\section*{Halide blocking of hydrogen activation during chloride reduction}

The reduction of nickel chloride by hydrogen,
\begin{equation}
\mathrm{NiCl_2 + H_2 \rightarrow Ni + 2\,HCl},
\label{eq:overall}
\end{equation}
releases HCl above the nickel it exposes. HCl can put chlorine back on the metal, and each chlorine atom covers a site that H$_2$ needs for dissociation. This guide derives how the forward dissociation rate depends on the two gas pressures. At each \textbf{Stop}, write down your prediction before reading on.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The exposed metal has $N$ equivalent sites, with $N$ large. Each site is empty ($*$) or holds one chlorine atom (Cl$*$). Adsorbed hydrogen is so scarce that it is left out of the site balance.
\item Chlorine atoms on different sites do not interact.
\item The gases are ideal. Their pressures enter as the pure numbers $p=P_{\mathrm{H_2}}/P^\circ$ and $q=P_{\mathrm{HCl}}/P^\circ$, with $P^\circ=100$ kPa.
\item The exchange $\mathrm{Cl}* + \frac12\mathrm{H_2} \rightleftharpoons * + \mathrm{HCl}$ is equilibrated at temperature $T$.
\item H$_2$ dissociates on two adjacent empty sites. Its rate constant does not depend on what occupies the surrounding sites.
\end{enumerate}

The free fraction is $v$ and the chlorine coverage is $\theta$, so that
\begin{equation}
v+\theta=1 .
\label{eq:balance}
\end{equation}
The rate $r$ counts forward dissociation events per site and unit time. Recombination of adsorbed hydrogen is a separate, reverse rate. The net rate is the difference of the two, and the reaction orders below belong to $r$.

\subsection*{Step 1: the free energy of one more chlorine atom}

Let $g$ be the free energy of a chlorine atom on a specified site, measured from the empty site. With $n$ atoms on $N$ sites there are $\binom{N}{n}$ arrangements. By premise 2 they have equal energy, so the free energy of the layer is
\begin{equation}
F(n)=n g-k_{\mathrm B}T\ln\binom{N}{n}.
\label{eq:F}
\end{equation}

\textbf{Stop.} Does adding an atom become easier or harder as the layer fills, even though the atoms do not interact?

It becomes harder, because each further atom adds less configurational entropy. The ratio of successive binomial coefficients shows this:
\begin{equation}
F(n+1)-F(n)=g+k_{\mathrm B}T\ln\frac{n+1}{N-n}
\;\longrightarrow\; g+k_{\mathrm B}T\ln\frac{\theta}{v}.
\label{eq:dF}
\end{equation}
The arrow is the limit of large $N$ at fixed $\theta=n/N$, where $(n+1)/N\rightarrow\theta$ and $(N-n)/N=v$.

\subsection*{Step 2: the free fraction}

Run the exchange in the direction that blocks a site:
\begin{equation}
*+\mathrm{HCl}\rightleftharpoons\mathrm{Cl}*+\tfrac12\mathrm{H_2}.
\label{eq:block}
\end{equation}
At equilibrium one such event leaves the total free energy unchanged. The chemical potential of each ideal gas is its standard value plus $k_{\mathrm B}T$ times the logarithm of its reduced pressure. Therefore
\begin{equation}
g+k_{\mathrm B}T\ln\frac{\theta}{v}
+\tfrac12\left(\mu^\circ_{\mathrm{H_2}}+k_{\mathrm B}T\ln p\right)
-\left(\mu^\circ_{\mathrm{HCl}}+k_{\mathrm B}T\ln q\right)=0 .
\label{eq:eqcond}
\end{equation}
Collect the standard terms into
\begin{equation}
\Delta G^\circ=g+\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{HCl}},
\qquad
K=\exp\left(-\frac{\Delta G^\circ}{k_{\mathrm B}T}\right).
\label{eq:K}
\end{equation}
Here $K$ is the equilibrium constant of the blocking direction (\ref{eq:block}), so at given pressures a larger $K$ means stronger poisoning. It is the reciprocal of the constant for the cleaning direction in premise 4.

\textbf{Stop.} With which power does the hydrogen pressure enter $\theta/v$?

Half a molecule of H$_2$ takes part in the exchange of one atom, so the power is $-\frac12$. Solving (\ref{eq:eqcond}) for the occupation ratio gives
\begin{equation}
\frac{\theta}{v}=x,\qquad x=\frac{Kq}{\sqrt p}.
\label{eq:x}
\end{equation}
Insert $\theta=xv$ into the site balance (\ref{eq:balance}):
\begin{equation}
v=\frac{1}{1+x}=\frac{\sqrt p}{\sqrt p+Kq},
\qquad
\theta=\frac{x}{1+x}.
\label{eq:v}
\end{equation}
The single number $x$ measures the poisoning. At $x=1$ half of the sites are blocked.

\subsection*{Step 3: the chance of finding an empty pair}

\textbf{Stop.} A given site is empty with probability $v$. What is the probability that a given adjacent pair is empty, and which premise justifies your answer?

Count arrangements. If two given sites must be empty, the $n$ atoms occupy the other $N-2$ sites. All arrangements have equal weight by premise 2, so the probability is
\begin{equation}
\frac{\binom{N-2}{n}}{\binom{N}{n}}
=\frac{(N-n)(N-n-1)}{N(N-1)}
\;\longrightarrow\; v^2
\label{eq:pair}
\end{equation}
for large $N$.

If every site has $z$ neighbours, there are $z/2$ adjacent pairs per site. Let $k_2$ be the dissociation rate on one empty pair at $p=1$. At fixed temperature the supply of H$_2$ molecules from the ideal gas is proportional to $p$. Writing $k=zk_2/2$, the forward rate is
\begin{equation}
r=k\,p\,v^2=\frac{k\,p^2}{\left(\sqrt p+Kq\right)^2}.
\label{eq:rate}
\end{equation}

\subsection*{Step 4: the reaction orders}

A reaction order is the derivative of $\ln r$ with respect to the logarithm of one pressure, with the other pressure and $T$ held fixed.

\textbf{Stop.} The rate contains one explicit factor $p$. Will the order in H$_2$ be one, less than one, or more than one?

It is more than one when chlorine is present, because hydrogen also clears sites. To find the amount, take the logarithm of $r=kp/(1+x)^2$ and differentiate at fixed $T$. Since $d\ln(1+x)=\theta\,d\ln x$,
\begin{equation}
d\ln r=d\ln p-2\theta\,d\ln x .
\label{eq:dlnr1}
\end{equation}
From (\ref{eq:x}), $d\ln x=d\ln q-\frac12 d\ln p$. Hence
\begin{equation}
d\ln r=(1+\theta)\,d\ln p-2\theta\,d\ln q .
\label{eq:dlnr}
\end{equation}
The two orders can be read off:
\begin{equation}
n_{\mathrm{H_2}}=1+\theta,\qquad n_{\mathrm{HCl}}=-2\theta .
\label{eq:orders}
\end{equation}
On a surface free of chlorine they are $1$ and $0$. As $x\rightarrow\infty$ the coverage tends to one, and they tend to $2$ and $-2$.

The corresponding limiting rate follows from (\ref{eq:rate}) by dropping $\sqrt p$ beside $Kq$:
\begin{equation}
r_{\mathrm{lim}}=\frac{k\,p^2}{K^2q^2},
\qquad
\frac{r}{r_{\mathrm{lim}}}=\left(\frac{x}{1+x}\right)^2=\theta^2 .
\label{eq:limit}
\end{equation}
The second equation gives the error of the limiting law: it overestimates the rate by the factor $1/\theta^2$.

The second order in H$_2$ has two equal parts. One power of $p$ supplies the molecule that dissociates. The other comes from two empty sites, each of which contributes $\sqrt p$ in the poisoned limit. It does not mean that two H$_2$ molecules meet in the dissociation step.

\subsection*{Step 5: when the two pressures change together}

Equation (\ref{eq:dlnr}) holds for any small change of the pressures, so it also covers experiments in which $p$ and $q$ are linked.

\textbf{Stop.} Compress a gas mixture of fixed composition, so that $p$ and $q$ rise by the same factor. On a strongly poisoned surface, what happens to $r$?

Set $d\ln q=d\ln p$:
\begin{equation}
\frac{d\ln r}{d\ln p}=1+\theta-2\theta=1-\theta=v .
\label{eq:compress}
\end{equation}
The order in total pressure equals the free fraction. It tends to zero with strong poisoning, and the rate levels off at $k/(K\rho)^2$, where $\rho=q/p$ is the fixed pressure ratio.

\textbf{Stop.} Now suppose that pure solid NiCl$_2$ and pure Ni are in equilibrium with the gas through reaction (\ref{eq:overall}). What order in H$_2$ would a measurement along this line give?

The pure solids have unit activity, so $q^2/p$ is a constant at fixed $T$. Then $d\ln q=\frac12 d\ln p$, and
\begin{equation}
\frac{d\ln r}{d\ln p}=1+\theta-\theta=1 .
\label{eq:coexist}
\end{equation}
Along this line $x$ is constant, and so is the coverage. The rate is first order in H$_2$ however strongly the surface is poisoned. The second-order law therefore requires that the HCl pressure be held fixed while the H$_2$ pressure changes.

\subsection*{Numerical illustration: nickel chloride reduction at 650 K}

Consider a model nickel surface exposed during the reduction of NiCl$_2$. A gas flow holds $P_{\mathrm{H_2}}=20$ kPa and $P_{\mathrm{HCl}}=2$ kPa above it, and the remaining solid chloride is not in equilibrium with this gas. The standard free energy of the blocking reaction (\ref{eq:block}) at this temperature is an assumed parameter, $\Delta G^\circ=-0.35$ eV. The results are those of the model.

The reduced pressures are $p=0.200$ and $q=0.0200$. Equations (\ref{eq:K}) and (\ref{eq:x}) give
\begin{equation}
K=517,\qquad x=\frac{Kq}{\sqrt p}=23.1.
\end{equation}

\textbf{Stop.} Estimate the free fraction, and then the factor by which chlorine slows forward dissociation.

From (\ref{eq:v}),
\begin{equation}
v=0.0414,\qquad \theta=0.959.
\end{equation}
At the same H$_2$ pressure, a chlorine-free surface has the forward rate $kp$. The poisoned surface is slower by the factor
\begin{equation}
\frac{kp}{r}=\frac{1}{v^2}=582.
\end{equation}
The orders from (\ref{eq:orders}) are
\begin{equation}
n_{\mathrm{H_2}}=1.96,\qquad n_{\mathrm{HCl}}=-1.92.
\end{equation}

\textbf{Stop.} Predict the effect of doubling each pressure in turn. The limiting law gives a factor of 4 in both cases, upward for H$_2$ and downward for HCl.

Doubling $p$ divides $x$ by $\sqrt2$, while doubling $q$ multiplies $x$ by 2. The full rate law then gives
\begin{equation}
\frac{r(2p,q)}{r(p,q)}=2\left(\frac{1+x}{1+x/\sqrt2}\right)^2=3.87,
\qquad
\frac{r(p,q)}{r(p,2q)}=\left(\frac{1+2x}{1+x}\right)^2=3.84.
\end{equation}
Both factors lie below 4 because the coverage is still below one. For the original gas mixture, the limiting law overestimates the forward rate by the factor $1/\theta^2=1.09$.

As the HCl pressure rises, the forward rate falls away from its chlorine-free value and bends towards the limiting law. These two limits cross at $x=1$, here at $P_{\mathrm{HCl}}=0.0865$ kPa, where the full rate is one quarter of either. The plot shows $r/(kp)$ against $P_{\mathrm{HCl}}$ on logarithmic axes, with $P_{\mathrm{H_2}}=20$ kPa, $T=650$ K and $\Delta G^\circ=-0.35$ eV held fixed.

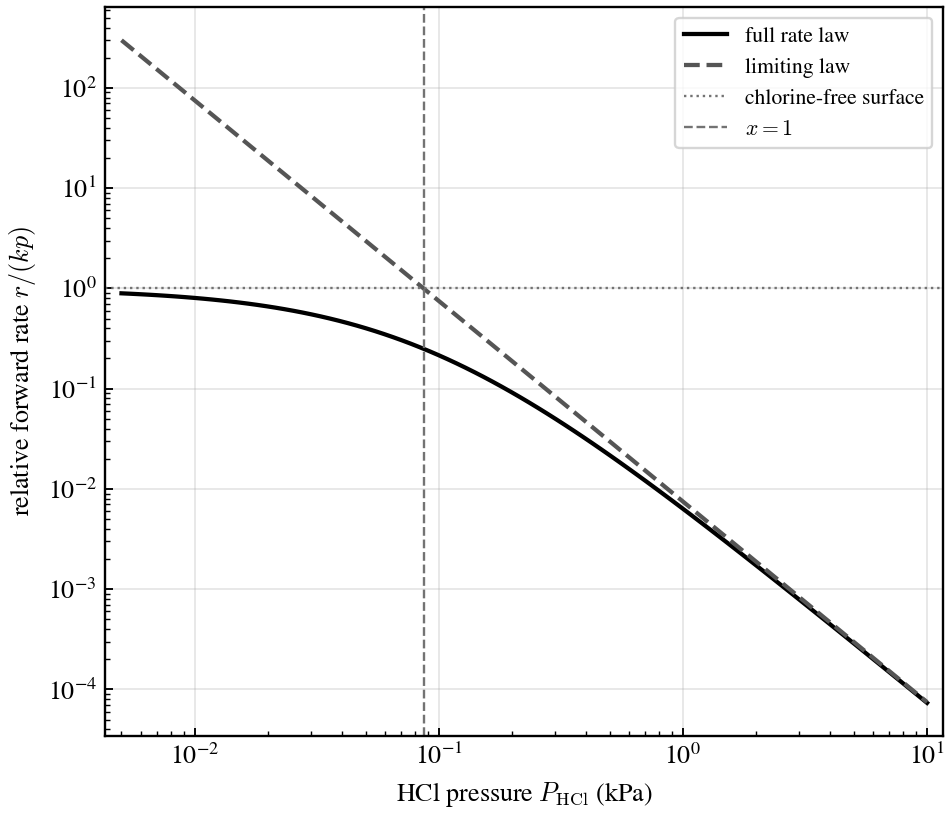

